DOMAIN-WALL MODE OF A VALLEY PHOTONIC CRYSTAL

STATEMENT

A straight wall at y = 0 joins two halves of a valley photonic crystal. The Dirac mass, measured in angular frequency, is m(y) = +m₀ for y > 0 and m(y) = −m₀ for y < 0, where m₀ is real, nonzero and of either sign. Near one valley, the wall binds one mode for each wave number q along the wall. Its dispersion is

ω = ω_D + s v q, with s = −sgn(m₀), (1)

and its field envelope is

ψ(y) ∝ e^(−|y|/L), with L = v/|m₀| = 2v/Δ. (2)

Here ω_D is the Dirac angular frequency, v > 0 is the Dirac velocity, and Δ = 2|m₀| is the width of the bulk gap in angular frequency. The group velocity dω/dq = s v has the same sign for every q, so the mode runs one way within this valley. The length L belongs to the field amplitude. The intensity falls by a factor e over L/2.

CONVENTIONS AND MODEL

The wall runs along x, and q is measured from the valley's own wave number K_x. The time factor is e^(−iωt). The electric field is the real part of

[a(y) E₁(r) + b(y) E₂(r)] e^(i(qx − ωt)),

where E₁ and E₂ are the two Bloch fields that are degenerate at the valley when the mass is zero. They include their Bloch phases. The envelope is the column ψ = (a, b), and Ω = ω − ω_D is the detuning. The model is the eigenvalue equation Hψ = Ωψ with

H = v q σx − i v σy d/dy + m(y) σz. (3)

The Pauli matrices, with rows separated by semicolons, are σx = [0, 1; 1, 0], σy = [0, −i; i, 0] and σz = [1, 0; 0, −1]. Written out, with a prime for d/dy, the model reads

m a + v q b − v b′ = Ω a, (4)
v q a + v a′ − m b = Ω b. (5)

The bulk gap follows from a uniform half. For a plane wave e^(ipy), H becomes v q σx + v p σy + m₀ σz. The three matrices anticommute and each squares to one, so

Ω² = m₀² + v²(q² + p²). (6)

The smallest |Ω| is |m₀|, at q = p = 0. The two bulk bands are therefore separated by Δ = 2|m₀|. At fixed q the bulk bands have |Ω| ≥ √(m₀² + v²q²), which exceeds v|q|. The line (1) therefore meets no bulk band of the model at any q.

FIRST DERIVATION: MATCHING DECAYING SOLUTIONS

Step 1. The exponents. In a half with constant m, insert ψ = u e^(λy) with a constant column u. Equations (4) and (5) have a nonzero solution u when their determinant vanishes:

Ω² − m₀² − v²q² + v²λ² = 0. (7)

Both halves give the same condition because m² = m₀² in each. If v²λ² is negative, the solutions oscillate. If it is zero, they are polynomials in y. Neither kind decays. A bound mode therefore needs λ = ±κ with

κ > 0 and v²κ² = m₀² + v²q² − Ω². (8)

The decaying solution is proportional to e^(−κy) for y > 0 and to e^(+κy) for y < 0.

Step 2. Continuity. The coefficients in (4) and (5) are bounded, so a jump of a or b would produce a delta function in the derivative that no other term could cancel. Both components are continuous, and the two halves share one column (a₀, b₀) at y = 0. This column is nonzero, since otherwise ψ would vanish everywhere.

Step 3. The four conditions. For y > 0, put m = m₀ and d/dy = −κ:

(Ω − m₀) a₀ = v(q + κ) b₀, (9)
(Ω + m₀) b₀ = v(q − κ) a₀. (10)

For y < 0, put m = −m₀ and d/dy = +κ:

(Ω + m₀) a₀ = v(q − κ) b₀, (11)
(Ω − m₀) b₀ = v(q + κ) a₀. (12)

Step 4. Decoupling. Let S = a₀ + b₀ and D = a₀ − b₀. Adding (9) to (12) and (10) to (11) gives

[Ω − m₀ − v(q + κ)] S = 0, (13)
[Ω + m₀ − v(q − κ)] S = 0. (14)

Subtracting (12) from (9) and (10) from (11) gives

[Ω − m₀ + v(q + κ)] D = 0, (15)
[Ω + m₀ + v(q − κ)] D = 0. (16)

Step 5. The two cases. If S ≠ 0, both brackets in (13) and (14) vanish. Their sum gives Ω = v q, and their difference gives κ = −m₀/v. Since κ > 0, this case requires m₀ < 0.

If D ≠ 0, both brackets in (15) and (16) vanish. Their sum gives Ω = −v q, and their difference gives κ = m₀/v. This case requires m₀ > 0.

The two cases exclude each other. For m₀ < 0, D = 0 and b₀ = a₀. For m₀ > 0, S = 0 and b₀ = −a₀. Both are contained in

Ω = s v q, κ = |m₀|/v, b₀ = s a₀, s = −sgn(m₀). (17)

Equations (13) to (16) are equivalent to (9) to (12), so the solution exists as well as being unique up to a constant factor. With L = 1/κ and Δ = 2|m₀|, this is the stated result.

SECOND DERIVATION: THE SQUARED OPERATOR IN MOMENTUM SPACE

Step 1. Squaring. Apply H twice and keep the derivative of the mass. The cross terms between v q σx and the other two terms of H cancel by anticommutation. The cross terms between −i v σy d/dy and m σz leave

−i v σy σz m′ = v m′ σx,

because σy σz = iσx. Hence

H² = −v² d²/dy² + v²q² + m² + v m′ σx. (18)

For the sharp wall, m² = m₀² on both sides and m′ = 2m₀ δ(y). The squared problem has a uniform background and one point source.

Step 2. Separation. Let χ_r = (1, r)/√2 with r = +1 or −1, so that σx χ_r = r χ_r. Write ψ = f₊χ₊ + f₋χ₋. The equation H²ψ = Λψ then splits into

−v² f_r″ + (v²q² + m₀² − Λ) f_r = −2 r v m₀ f_r(0) δ(y). (19)

Step 3. Fourier transform. Define F_r(p) = ∫ f_r(y) e^(−ipy) dy over all y, with inverse f_r(y) = ∫ F_r(p) e^(ipy) dp/(2π) over all p. Equation (19) becomes algebraic:

(v²p² + v²q² + m₀² − Λ) F_r(p) = −2 r v m₀ f_r(0). (20)

A bound mode has a square-integrable f_r, hence a square-integrable F_r. Suppose first that the bracket vanishes at some real p. If f_r(0) ≠ 0, then F_r has a singularity that is not square-integrable. If f_r(0) = 0, then F_r vanishes except at one or two points and f_r is zero. No bound mode arises this way.

The bracket is therefore positive for all real p. Write it as v²(p² + κ²) with κ > 0, where v²κ² = v²q² + m₀² − Λ. Then

F_r(p) = −2 r m₀ f_r(0) / [v(p² + κ²)]. (21)

Step 4. Self-consistency at the wall. The inverse transform at y = 0 must return f_r(0). The integral of 1/(p² + κ²) over all p, divided by 2π, is 1/(2κ), so

f_r(0) = −[r m₀/(vκ)] f_r(0). (22)

If f_r(0) were zero, (21) would make f_r vanish. A nonzero component thus needs κ = −r m₀/v. Since κ > 0, the surviving component has r = −sgn(m₀) = s, and κ = |m₀|/v. The definition of κ then gives Λ = v²q². Equation (21) becomes

F_s(p) = 2κ f_s(0)/(p² + κ²), (23)

which is the transform of f_s(y) = f_s(0) e^(−κ|y|). The bound solutions of the squared problem form a one-dimensional space, spanned by ψ = e^(−κ|y|) χ_s.

Step 5. Recovering the sign of the detuning. The relation Λ = v²q² leaves Ω = +v q or −v q. Since H commutes with H², the function Hψ solves the same squared equation as ψ, and it is square-integrable. It therefore lies in the same one-dimensional space, so Hψ = Ωψ for some number Ω. To find Ω, multiply from the left by the conjugate row ψ† and integrate over y. The matrices σy and σz each turn χ_s into a multiple of χ₋ₛ, which is orthogonal to χ_s. The last two terms of (3) contribute nothing. The first term gives

Ω = v q (χ_s† σx χ_s) = s v q. (24)

Every bound eigenfunction of H is also a bound eigenfunction of H², so there is no further mode. This proves (1) and (2) a second time.

THE OPPOSITE VALLEY

Let the crystal be nonmagnetic and its permittivity real, so that Maxwell's equations for the electric field at angular frequency ω have real coefficients. The complex conjugate of a mode is then another mode at the same ω. Conjugation changes the total wave number K_x + q into −K_x − q. Measured from the opposite valley at −K_x, the new wave number is q′ = −q, so

ω = ω_D − s v q′. (25)

The mode of the opposite valley runs the other way and has the same decay length. The one-way property thus refers to one valley.

NUMBERS FOR A MODEL CRYSTAL

Consider a model of a gallium arsenide valley crystal with embedded quantum dots that emit at a vacuum wavelength of 930 nm. The following parameters are assumed: a Dirac point at a vacuum wavelength of 940 nm, a Dirac velocity v = 0.2 c, where c is the speed of light in vacuum, a gap Δ equal to 10% of ω_D, and a triangular lattice of period d = 250 nm with a lattice row along the wall. The results below belong to this model.

The gap is Δ = 2.00 × 10¹⁴ s⁻¹, and (2) gives

L = 2v/Δ = 598 nm.

Take m₀ > 0, hence s = −1. The dots emit at a detuning Ω = 2.15 × 10¹³ s⁻¹, which lies inside the gap because |Ω| < Δ/2. The wall mode at the emission frequency has

q = Ω/(s v) = −3590 cm⁻¹.

The negative q goes with a positive detuning because this valley's mode runs toward −x.

The wall mode is compared with the edges of the bulk bands at each q, for m₀ > 0, a Dirac point at 940 nm, v = 0.2 c and Δ equal to 10% of ω_D. Its straight line falls through the gap, drawing near the upper edge at negative q and the lower edge at positive q without meeting either. It crosses the emission detuning of the dots once, at a small negative q.

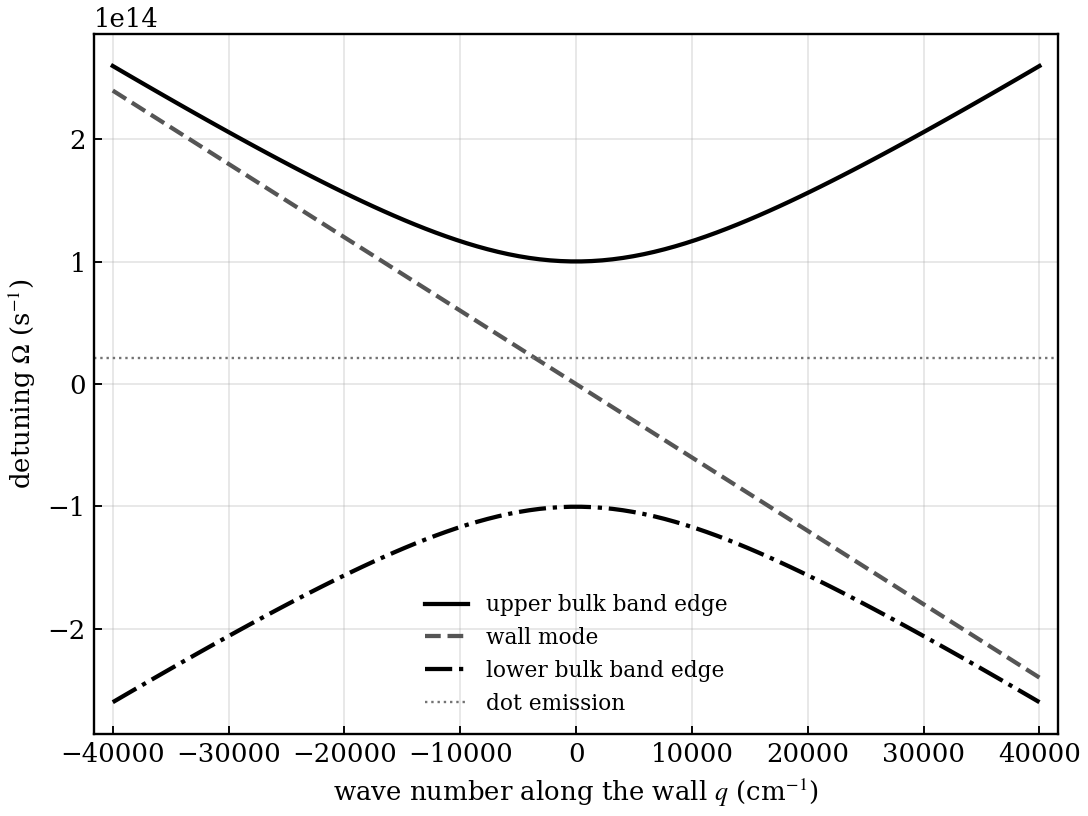

The envelope also compares two dots. Place one dot on the wall and a second one displaced by the lattice vector (0, √3 d), with equal transition dipoles. The Bloch fields E₁ and E₂ acquire the same phase under this translation, and b = s a holds at every y. The field vectors at the two dots therefore differ by a phase and by the envelope. By Fermi's golden rule, the emission rate into the mode is proportional to the squared projection of the field on the dipole. The rate of the second dot relative to the first is

e^(−2√3 d/L) = 0.235.

The fraction of the integrated envelope intensity that lies within L of the wall, counting both sides, is 1 − e⁻² = 0.865.

WHAT EACH ROUTE ASSUMES

Both routes start from (3). They share these premises: two Bloch fields near one valley, an expansion to first order in wave number, an isotropic velocity v equal on both sides, a real mass, no loss, no coupling to the opposite valley, and a straight wall of unlimited length.

The first route further assumes that the mass is constant within each half and that the envelope decays on both sides. Continuity follows from the bounded coefficients. The equal magnitudes of the two masses enter at (7), where they give both halves the same κ. The sign of the detuning comes directly from the first-order equations.

The second route further assumes that the envelope is square-integrable and that the derivative of the mass step is the distribution 2m₀ δ(y). The equal magnitudes enter at (18), where they make m² uniform and allow the Fourier transform to solve the problem algebraically. Squaring removes the sign of the detuning, and the return to H in Step 5 restores it.